Dear colleague,

The time-reversible scheme of extended-Lagrangian Born–Oppenheimer molecular dynamics carries an auxiliary electron density $P$ from step to step. Its stability depends on a dimensionless number, $\kappa$, and on the response of the self-consistent-field (SCF) procedure. The largest $\kappa$ that keeps errors bounded for every SCF response eigenvalue $\gamma$ with $|\gamma|<1$ is $\kappa=2$. I derive this below and then apply it to a model metal line in plane waves.

## Premises

1. The auxiliary density follows the oscillator equation
$$\ddot P=\omega^2\,(D[P]-P),\qquad \omega^2>0,$$
where $D[P]$ is the density returned by a fixed SCF procedure started from $P$.
2. Time advances in steps $\delta t$, and $\ddot P$ is replaced by the central difference $(P_{n+1}-2P_n+P_{n-1})/\delta t^2$.
3. The nuclei follow a prescribed path. At step $n$ the self-consistent density is $P^*_n$, and the SCF procedure is linear about it:
$$D_n[P]=P^*_n+\Gamma\,(P-P^*_n).$$
4. The response $\Gamma$ is the same at all steps and is diagonalisable with real eigenvalues $\gamma$.

"Stable" means that every pair of starting errors gives an error sequence that stays bounded for all $n$.

## From the oscillator to the error equation

Premises 1 and 2 give, with $\kappa=\delta t^2\omega^2$,
$$P_{n+1}=2P_n-P_{n-1}+\kappa\,(D_n[P_n]-P_n).$$
Exchanging $P_{n+1}$ and $P_{n-1}$ leaves this relation unchanged, which is its time reversibility.

Now compare two runs, $P_n$ and $P'_n$, along the same nuclear path. Their difference $\delta_n=P_n-P'_n$ is the error caused by a disturbance of one of them. By premise 3, $D_n[P_n]-D_n[P'_n]=\Gamma\delta_n$, because $P^*_n$ cancels. Subtracting the two recurrences gives
$$\delta_{n+1}=2\delta_n-\delta_{n-1}-\kappa(1-\Gamma)\,\delta_n.$$
If the nuclei are at rest, $P'_n=P^*$ is itself a run, and $\delta_n$ is then the distance from self-consistency.

By premise 4 we can expand $\delta_n$ in eigenvectors of $\Gamma$. Each coefficient $a_n$ evolves independently:
$$a_{n+1}=s\,a_n-a_{n-1},\qquad s=2-x,\qquad x=\kappa(1-\gamma).$$
Inserting $a_n=\lambda^n$ and dividing by $\lambda^{n-1}$ yields
$$\lambda^2-\bigl(2-\kappa(1-\gamma)\bigr)\lambda+1=0.$$

## Where the roots lie

The two roots have product 1 and sum $s$, and $s$ is real. The discriminant $s^2-4=x(x-4)$ separates three cases.

**Case $0<x<4$.** Here $|s|<2$, so the roots are a complex-conjugate pair. Their product is $|\lambda|^2=1$, so both lie on the unit circle:
$$\lambda=e^{\pm i\theta},\qquad \cos\theta=1-\frac{x}{2},\qquad 0<\theta<\pi.$$
The roots are distinct, so every solution is a combination of $\cos n\theta$ and $\sin n\theta$ and stays bounded.

**Case $x<0$ or $x>4$.** Here $|s|>2$, so the roots are real and distinct. Since their product is 1, one has modulus greater than 1. An error with a component along that root grows exponentially.

**Case $x=0$ or $x=4$.** Both roots equal $+1$ or both equal $-1$. They lie on the unit circle, but the general solution is $(A+Bn)(\pm1)^n$, which grows linearly when $B\neq0$.

Thus the roots lie on the unit circle if and only if $0\le\kappa(1-\gamma)\le4$, while stability requires the strict form
$$0<\kappa(1-\gamma)<4.$$

A conserved quantity shows what happens to an error inside this range. For real $a_n$ define
$$Q_n=a_{n+1}^2-s\,a_{n+1}a_n+a_n^2.$$
Substituting $a_{n+1}=s\,a_n-a_{n-1}$ gives $Q_n=a_n^2-s\,a_na_{n-1}+a_{n-1}^2=Q_{n-1}$. For $|s|<2$,
$$Q_n\ge\left(1-\frac{|s|}{2}\right)(a_{n+1}^2+a_n^2),$$
because $|a_{n+1}a_n|\le(a_{n+1}^2+a_n^2)/2$. A nonzero error has $Q_n>0$ at all steps, so it stays bounded but does not die out. For complex coefficients the argument applies to the real and imaginary parts separately.

## The largest common value of $\kappa$

Suppose that all we know about the SCF procedure is $|\gamma|<1$. Then $0<1-\gamma<2$.

- If $0<\kappa\le2$, then $0<\kappa(1-\gamma)<2\kappa\le4$, and every such mode is stable.
- If $\kappa>2$, then $4/\kappa<2$. Any $\gamma$ with $-1<\gamma<1-4/\kappa$ is allowed by $|\gamma|<1$ but gives $\kappa(1-\gamma)>4$, so that mode is unstable.

Hence $\kappa=\delta t^2\omega^2=2$ is the largest value that is stable for all $|\gamma|<1$. With it the two terms in $P_n$ cancel, and the recurrence becomes
$$P(t+\delta t)=2D(t)-P(t-\delta t).$$

The larger root modulus stays at 1 up to $\kappa=4/(1-\gamma)$ and rises beyond it, and this point of departure moves down to $\kappa=2$ as $\gamma$ approaches $-1$. The curves show the larger $|\lambda|$ against $\kappa$ for fixed $\gamma=0$ and $\gamma=-1/2$ and for the limit $\gamma\to-1$; the vertical line marks $\kappa=2$.

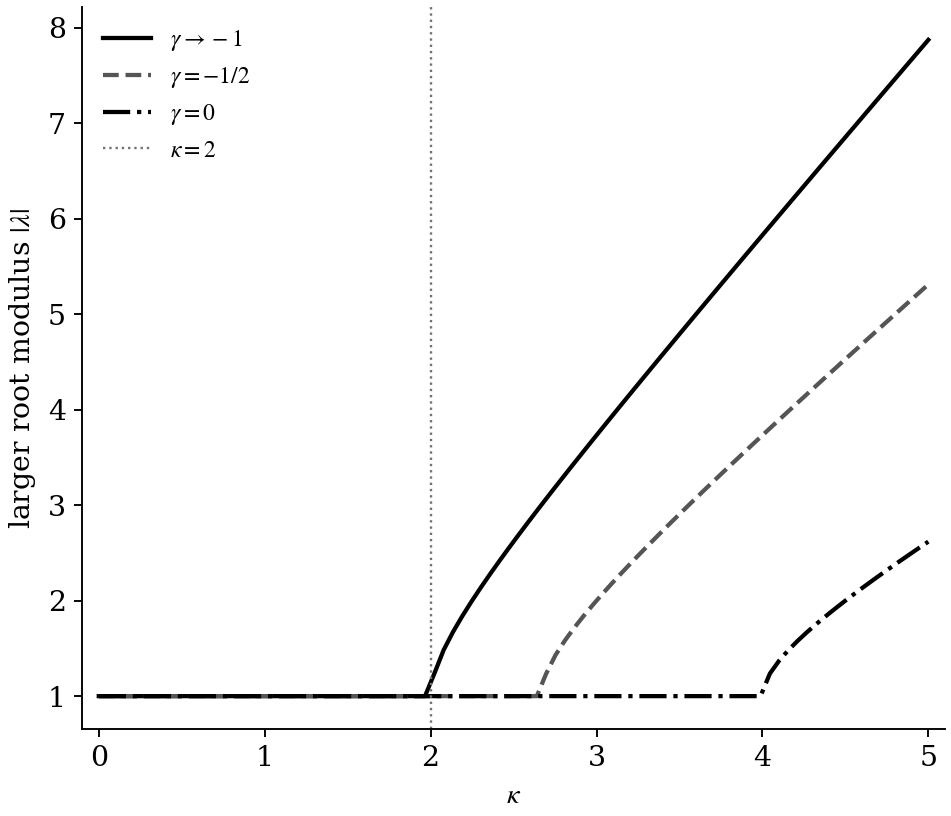

At $\kappa=2$ we also have $\cos\theta=1-(1-\gamma)=\gamma$. Let a disturbance of unit size enter a mode at step 0, so that $a_{-1}=0$ and $a_0=1$. The solution is
$$a_n=\frac{\sin((n+1)\theta)}{\sin\theta},\qquad |a_n|\le\frac{1}{\sqrt{1-\gamma^2}}.$$
This satisfies the recurrence because $\sin((n+2)\theta)+\sin(n\theta)=2\cos\theta\,\sin((n+1)\theta)$. The bound grows without limit as $\gamma\to\pm1$.

For $x>4$ the same disturbance gives
$$a_n=(-1)^n\,\frac{\sinh((n+1)\eta)}{\sinh\eta},\qquad \cosh\eta=\frac{x}{2}-1,\quad \eta>0,$$
and the root of larger modulus is $-e^{\eta}$.

## The response of a model metal line

To apply the criterion we need $\gamma$. Take the interior of a metal line as a uniform free-electron gas of number density $n_0$ at zero temperature, in a periodic cubic cell of edge $L$. The auxiliary density is expanded in plane waves with a finite cutoff. The model keeps the Hartree potential, omits exchange and correlation, and uses the local Thomas–Fermi response.

Let the input density change by $\delta P_{\mathbf G}$ at a wave vector $\mathbf G\ne0$. Poisson's equation in SI units gives the change in an electron's potential energy,
$$\delta V_{\mathbf G}=\frac{e^2}{\varepsilon_0G^2}\,\delta P_{\mathbf G}.$$
The output density changes by $-N_F\,\delta V_{\mathbf G}$, where $N_F$ is the density of states per volume at the Fermi level. Counting both spins, $n_0=k_F^3/(3\pi^2)$ and $E_F=\hbar^2k_F^2/(2m)$, so
$$N_F=\frac{dn_0/dk_F}{dE_F/dk_F}=\frac{mk_F}{\pi^2\hbar^2}.$$
One undamped SCF step, $P\to F[P]$, therefore has the eigenvalue
$$g_{\mathbf G}=-\frac{k_s^2}{G^2},\qquad k_s^2=\frac{e^2mk_F}{\pi^2\varepsilon_0\hbar^2}.$$
The component $\mathbf G=0$ carries no error, because both runs have the same number of electrons.

Now let $D$ be one damped step, $D[P]=P+\alpha(F[P]-P)$ with $0<\alpha<1$. It has the same fixed point as $F$, and its eigenvalues are
$$\gamma_{\mathbf G}=1-\alpha\left(1+\frac{k_s^2}{G^2}\right).$$
They are real and lie below $1-\alpha$. The lowest, $\gamma_{\min}$, belongs to the smallest wave vector, $G_1=2\pi/L$. Thus $|\gamma_{\mathbf G}|<1$ holds for all modes if $\alpha(1+k_s^2/G_1^2)<2$.

## Numerical illustration

I assume $n_0=$ 8 × 10²⁸ m$^{-3}$ and $\alpha=$ 0.05, and choose $L=$ 2 nm and $\delta t=$ 1 fs. The results belong to this model.

The screening wave vector is $k_s=$ 17.9 nm$^{-1}$, and the smallest wave vector is $G_1=$ 3.14 nm$^{-1}$. The undamped step has $g=$ −32.5 at $G_1$, outside the range $|\gamma|<1$. Used as $D$ with $\kappa=2$, it would multiply the error by a factor approaching 65.0 in magnitude per step.

The damped step has $\gamma_{\min}=$ −0.675, so all its eigenvalues satisfy $|\gamma|<1$. Two choices of $\kappa$ then show the result:

- **$\kappa=2$**, that is, $\omega=$ 1.41 × 10¹⁵ s$^{-1}$. All modes are stable. A unit disturbance in the $G_1$ mode never exceeds 1.36 in magnitude.
- **$\kappa=$ 2.5**. For the $G_1$ mode $\kappa(1-\gamma)=$ 4.19, which is above 4. The larger root has modulus 1.54, and after 16 steps the unit disturbance has grown to 1670.

For this particular set of eigenvalues the stability limit is $4/(1-\gamma_{\min})=$ 2.39. It lies above 2 because $\gamma_{\min}$ lies above $-1$. The choice $\kappa=2$ needs no knowledge of $\gamma_{\min}$ beyond $|\gamma|<1$, but your SCF procedure must meet that condition first.